Cost of the recursive Green's function: how it responds to changes in a double-gate film

THE QUESTION

A double-gate silicon film of length L = 40 nm and thickness d = 5 nm is meshed with square cells of side a = 0.25 nm. One solve delivers the diagonal blocks of its retarded Green's function at one energy. How do the work and storage of a solve respond when we change the length, the thickness, the mesh, the width, the gate voltage or the set of blocks requested? Each change starts from this film.

MODEL AND CONVENTIONS

We model the film by one band with an isotropic effective mass m*, a prescribed potential energy U, no scattering, and hard walls at the two gate oxides. The film is uniform along its width, so a plane wave separates off. One solve refers to one such wave, whose kinetic energy has been subtracted from the energy E. With one unknown per cell there are N = L/a = 160 transverse slices of M = d/a = 20 unknowns each.

Energies are in units of t = ħ²/(2m*a²). The five-point difference formula puts −1 between neighbouring cells and 4 + U on the diagonal. A hard wall gives the mirror cell behind it the opposite value, so the diagonal entry next to a wall is 5 + U. Ordered by slices, H is block tridiagonal, with M × M diagonal blocks H_j and couplings H_(j,j+1) = H_(j+1,j) = −I, where I is the identity.

Let z = E + iη with η > 0. The source and drain enter through self-energies Σ_S and Σ_D. Define D_j = zI − H_j, subtracting also Σ_S for j = 1 and Σ_D for j = N. The Green's function is G = A⁻¹, where A has diagonal blocks D_j and off-diagonal blocks −H_(j,j±1).

THE TWO SWEEPS

Block row j and block column k of AG = I read

−H_(j,j−1) G_(j−1,k) + D_j G_(j,k) − H_(j,j+1) G_(j+1,k) = δ_jk I,

where terms with a slice index outside 1…N are dropped. For k > 1 the first row gives G_(1,k) = D_1⁻¹ H_(1,2) G_(2,k). Inserting this in the second row and continuing down to row k generates the Schur complements of the forward sweep,

g_1 = D_1⁻¹,   g_j = [D_j − H_(j,j−1) g_(j−1) H_(j−1,j)]⁻¹,   (1)

and leaves

G_(j,k) = δ_jk g_j + g_j H_(j,j+1) G_(j+1,k)   for j ≤ k.   (2)

Setting j = k = N gives G_(N,N) = g_N. The same elimination applied to GA = I gives G_(j+1,j) = G_(j+1,j+1) H_(j+1,j) g_j. Inserting that in (2) with k = j gives the backward sweep, for j = N − 1 down to 1:

G_(j,j) = g_j + g_j H_(j,j+1) G_(j+1,j+1) H_(j+1,j) g_j.   (3)

We take the contacts as semi-infinite continuations of the film with U = 0 and slice Hamiltonian H_0. Adding a slice leaves such a contact unchanged, so (1) gives Σ = [zI − H_0 − Σ]⁻¹ for both self-energies. For each real eigenvector of H_0, with eigenvalue h, the eigenvalue σ of Σ solves σ + 1/σ = z − h. The retarded root has Im σ < 0.

It follows that Im(v†Av) ≥ η v†v > 0 for any nonzero vector v. The same holds for the part of A made of its first j slices, so each such part is invertible. The determinant of the bracket in (1) is the ratio of two successive determinants of these parts, so every g_j exists.

COUNTING THE WORK

We count complex multiplications and divisions, treat each matrix to be inverted or multiplied as a general dense one, and take the self-energies as supplied. A product of two p × p matrices costs p³. Gauss–Jordan inversion in place has p pivots. Each needs one reciprocal, p − 1 multiplications in its own row and p in each of the other p − 1 rows. That is p² per pivot, so the inverse costs p³ too.

With couplings −I the sweeps become

g_j = [D_j − g_(j−1)]⁻¹,   G_(j,j) = g_j + g_j G_(j+1,j+1) g_j.

They take N inversions and 2(N − 1) products. The work W, the work of dense inversion of A, and the advantage S are therefore

W = (3N − 2)M³,   W_dense = (NM)³,   S = W_dense/W = N³/(3N − 2).   (4)

General couplings add a fixed number of products per slice and leave the order NM³ unchanged. Each G_(j,j) can overwrite g_j, so the storage, apart from scratch space, is B = NM² complex numbers, against (NM)² for dense inversion.

For our film W = 3.82 × 10⁶, W_dense = 3.28 × 10¹⁰, S = 8570 and B = 64000.

CHANGE 1: DOUBLE THE LENGTH

Reasoning. There are twice as many blocks of the same size, so storage doubles. The last slice needs no backward step, and this saving occurs once however long the film is. The work should therefore rise by a little more than a factor of 2.

Calculation. Equation (4) gives the factor (6N − 2)/(3N − 2) = 2 + 2/(3N − 2) = 2.004. Dense work rises eightfold, so the advantage grows by a factor of 3.99.

CHANGE 2: DOUBLE THE THICKNESS

Reasoning. The number of steps stays fixed, but each step handles blocks of twice the dimension. Work should rise by 2³ and storage by 2². Dense work also rises by 2³, so the advantage should stay put.

Calculation. With M = 40 we find W = 3.06 × 10⁷ and B = 2.56 × 10⁵, factors of 8 and 4, while S remains 8570. Changes 1 and 2 both double the number of unknowns, yet the thick film costs 3.99 times as much as the long one.

CHANGE 3: HALVE THE MESH SPACING

Reasoning. Both N and M double. The unit t quadruples, but in that unit the couplings are still −I and (4) applies. The first two factors multiply: about 16 for work and 8 for storage.

Calculation. The work becomes 6.13 × 10⁷, a factor of 16.03, and the storage becomes 5.12 × 10⁵. Dense work rises by a factor of 64, so the advantage grows as in change 1.

CHANGE 4: CUT THE FILM TO A FINITE WIDTH

Reasoning. Give the film hard side walls a distance w = 5 nm apart, and mesh the width with the same spacing. The seven-point difference formula keeps the couplings at −I. The new unknowns all join existing slices, so M is multiplied by w/a and N is unchanged. Work per solve should rise by (w/a)³ and storage by (w/a)².

Calculation. Now M = 400 and W = 3.06 × 10¹⁰. Work has risen by a factor of 8000 and storage by 400. The advantage is unchanged because S does not contain M.

Which change of size or mesh raises the work fastest? The plot shows W from (4), relative to that of our film with N = 160 and M = 20, when we multiply the length by a factor s, multiply the thickness by s or divide the mesh spacing by s, each with the other two held fixed. On logarithmic axes the slopes are close to 1 for the length, exactly 3 for the thickness and close to 4 for the mesh; changes 1 to 3 lie at s = 2, and the finite width, which multiplies only M, lies on the thickness curve at s = w/a = 20.

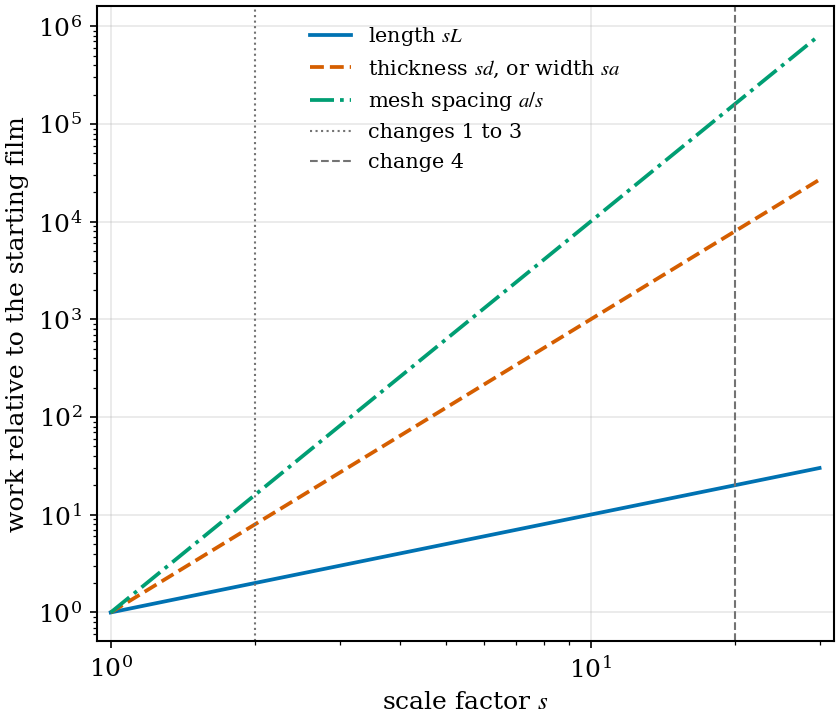

CHANGE 5: CHANGE A GATE VOLTAGE

Reasoning. A gate acts through U, which sits on the diagonal of H. It alters entries of the blocks but neither their size nor their number. The work and storage of one solve should not change, although G does.

Calculation. Take a small model film with N = M = 3 and assumed values E = 1.5 and η = 0.01. Let U be u, 2u/3 and u/3 from top to bottom in the middle slice, and zero elsewhere. Raise u from 0 to an assumed 1. The middle slice's density of states per spin, −Im Tr G_(2,2)/π in units of 1/t, falls from 0.2413 to 0.1928. Dense inversion gives the same values, 0.2413 and 0.1928. At either gate setting the sweeps cost 189 operations and dense inversion costs 729.

CHANGE 6: ASK FOR EVERY BLOCK OF G

Reasoning. A is symmetric, hence so is G, and the lower blocks are transposes of the upper ones. By (2), each upper block costs one product: G_(j,k) = −g_j G_(j+1,k). About N²/2 block operations replace about 3N, so the work should rise by roughly N/6 = 26.7.

Calculation. The backward sweep already forms g_j G_(j+1,j+1) = −G_(j,j+1). The remaining upper blocks number (N − 1)(N − 2)/2, which brings the total to

W_all = (N² + 3N − 2)M³/2.

This is 27.3 times W. Storing the diagonal and upper blocks raises B by a factor of (N + 1)/2 = 80.5. The advantage over dense inversion drops from 8570 to 314.